# Apparent rotational temperature of a short-lived emitter

**Problem.** A model emitter represents N₂ second positive emission at a pressure of 1 Pa and a gas temperature of 400 K. Find its apparent rotational temperature $T_a$, the limits and leading corrections in each parameter, and the crossovers.

**Premises.** Ground-state molecules rotate in equilibrium at $T_g$. Direct excitation preserves the rotational quantum number $J$, with a probability independent of $J$. Rotation is classical: $E=BJ^2$ with weight $2J\,dJ$, and $kT_g$ is much larger than the rotational constants $B_X$ (ground) and $B_C$ (upper), both taken as energies. Radiation and quenching rates do not depend on $J$. The convention is $T_a=\langle E\rangle/k$, averaged over emitted photons.

## (a) Result

With $b=B_C/B_X$, the mean energy just after excitation is

$$\langle B_CJ^2\rangle=b\langle B_XJ^2\rangle=b\,kT_g .$$

Let the mean energy relax as $d\langle E\rangle/ds=-w(\langle E\rangle-kT_g)$, where $s$ is the age of the emitter. Then

$$\langle E\rangle(s)=kT_g\left[1+(b-1)e^{-ws}\right].$$

For a total lifetime $t$, photon ages have the normalised density $e^{-s/t}/t$. Since $\int_0^\infty e^{-s/t}e^{-ws}\,ds/t=1/(1+wt)$,

$$\boxed{T_a=T_g\left[1+\frac{b-1}{1+wt}\right]=T_g\,\frac{b+wt}{1+wt}}$$

## (b) Dimensional analysis

The five quantities $T_a,T_g,b,w,t$ involve two dimensions, temperature and time. Three groups remain: $T_a/T_g$, $b$ and $x=wt$. Thus $w$ and $t$ act through their product.

## (c) Limits in $w$, $t$ and $b$

Expansion of the boxed result gives:

| Regime | $T_a/T_g$ with leading correction |
|---|---|
| $x\ll1$ | $b+(1-b)x$ |
| $x\gg1$ | $1-(1-b)/x$ |
| $b\ll x$ | $x/(1+x)+b/(1+x)$ |
| $b\gg x$ | $b/(1+x)+x/(1+x)$ |

At $x=1$, $T_a/T_g=(1+b)/2$, midway between the two limits in $x$. This crossover is $w=1/t$ at fixed $t$, or $t=1/w$ at fixed $w$. In $b$, the two terms are equal at $b=x$. At $b=1$, $T_a=T_g$ for every $x$.

## (d) Scaling with pressure

Let $A$ be the radiative rate, $n=p/(kT_g)$ the gas density, and $k_r,k_q$ temperature-independent rate coefficients for rotational relaxation and quenching. Then $w=k_rn$ and $1/t=A+k_qn$. With $K=k_r+k_q$,

$$\frac{T_a}{T_g}=b+(1-b)\frac{k_rn}{A+Kn}.$$

- **Low density**, $Kn\ll A$: $T_a/T_g\simeq b+(1-b)k_rn/A$.
- **High density**, $Kn\gg A$: $T_a/T_g\simeq b+(1-b)\dfrac{k_r}{K}\left(1-\dfrac{A}{Kn}\right)$.

For $b\ne1$ and $k_q>0$, the high-density limit differs from 1, because quenching shortens the lifetime as relaxation speeds up. The midpoint between the density limits lies at $Kn=A$, or

$$p_c=\frac{AkT_g}{K}.$$

The separate condition $wt=1$ requires $k_r>k_q$ and gives $p_1=AkT_g/(k_r-k_q)$.

## (e) Scaling with gas temperature

At fixed $w$ and $t$, $T_a\propto T_g$. At fixed pressure, define $T_*=Kp/(Ak)$. Then

$$T_a=bT_g+(1-b)\frac{k_r}{K}\frac{T_*T_g}{T_g+T_*}.$$

- **$T_g\gg T_*$:** $T_a\simeq bT_g+(1-b)k_rp/(Ak)$, a constant offset.
- **$T_g\ll T_*$:** $T_a\simeq\left[b+(1-b)k_r/K\right]T_g-(1-b)(k_r/K)T_g^2/T_*$.

The crossover is $T_g=T_*$. The classical premise restricts the second branch to $B_X/k,\,B_C/k\ll T_g\ll T_*$.

## (f) Numbers

Assumed model parameters are $b=$ 0.9, $1/A=$ 40 ns, $k_r=$ 3 × 10⁻¹⁰ cm³/s and $k_q=$ 10⁻¹⁰ cm³/s. All results below belong to this model.

| Quantity | Value |
|---|---|
| $n$ | 1.81 × 10¹⁴ cm⁻³ |
| $w$ | 5.43 × 10⁴ s⁻¹ |
| $t$ | 40.0 ns |
| $wt$ | 0.00217 |
| $T_a$ | 360.09 K |
| $p_c$ | 345 Pa |
| $p_1$ | 690 Pa |
| $T_*$ | 1.16 K |
| $T_a$ at $p_c$ | 375.0 K |
| $T_a$ for $p\gg p_c$ | 390.0 K |

The pressure is below one hundredth of $p_c$, so the low-density branch applies. Relaxation raises $T_a$ by 0.087 K above $bT_g$; the linear formula exceeds the full result by 2.5 × 10⁻⁴ K.

The plot below shows $T_a$ against pressure at $T_g=$ 400 K, with $b=$ 0.9, $1/A=$ 40 ns and $k_r=$ 3 × 10⁻¹⁰ cm³/s held fixed, for $k_q=$ 10⁻¹⁰ cm³/s and for $k_q=0$. Both curves start near $bT_g$ and rise with pressure, but only the one without quenching approaches $T_g$; with quenching, $T_a$ levels off at 390.0 K.

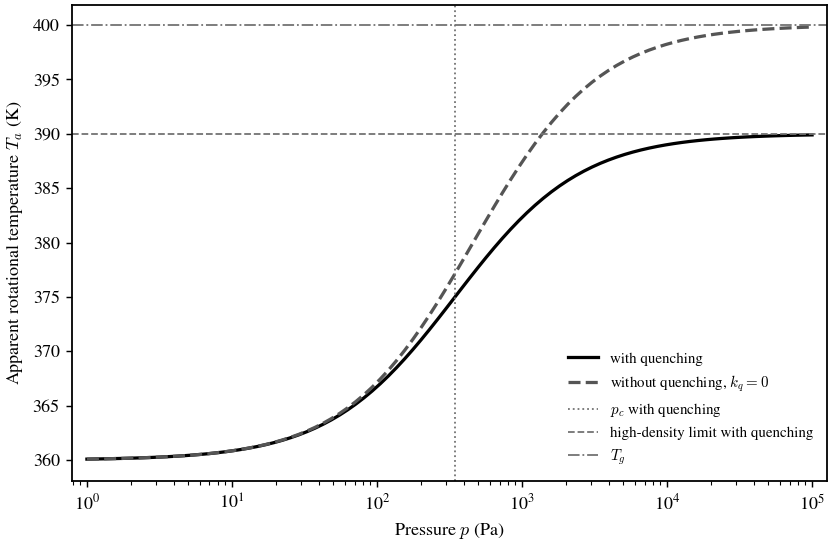

Reading $T_a$ directly as the gas temperature would underestimate $T_g$ by 39.9 K. Inverting the boxed result removes this error:

$$T_g=T_a\frac{1+wt}{b+wt}.$$

For $wt\to0$ this becomes $T_g=T_a/b$, which gives 400.1 K here.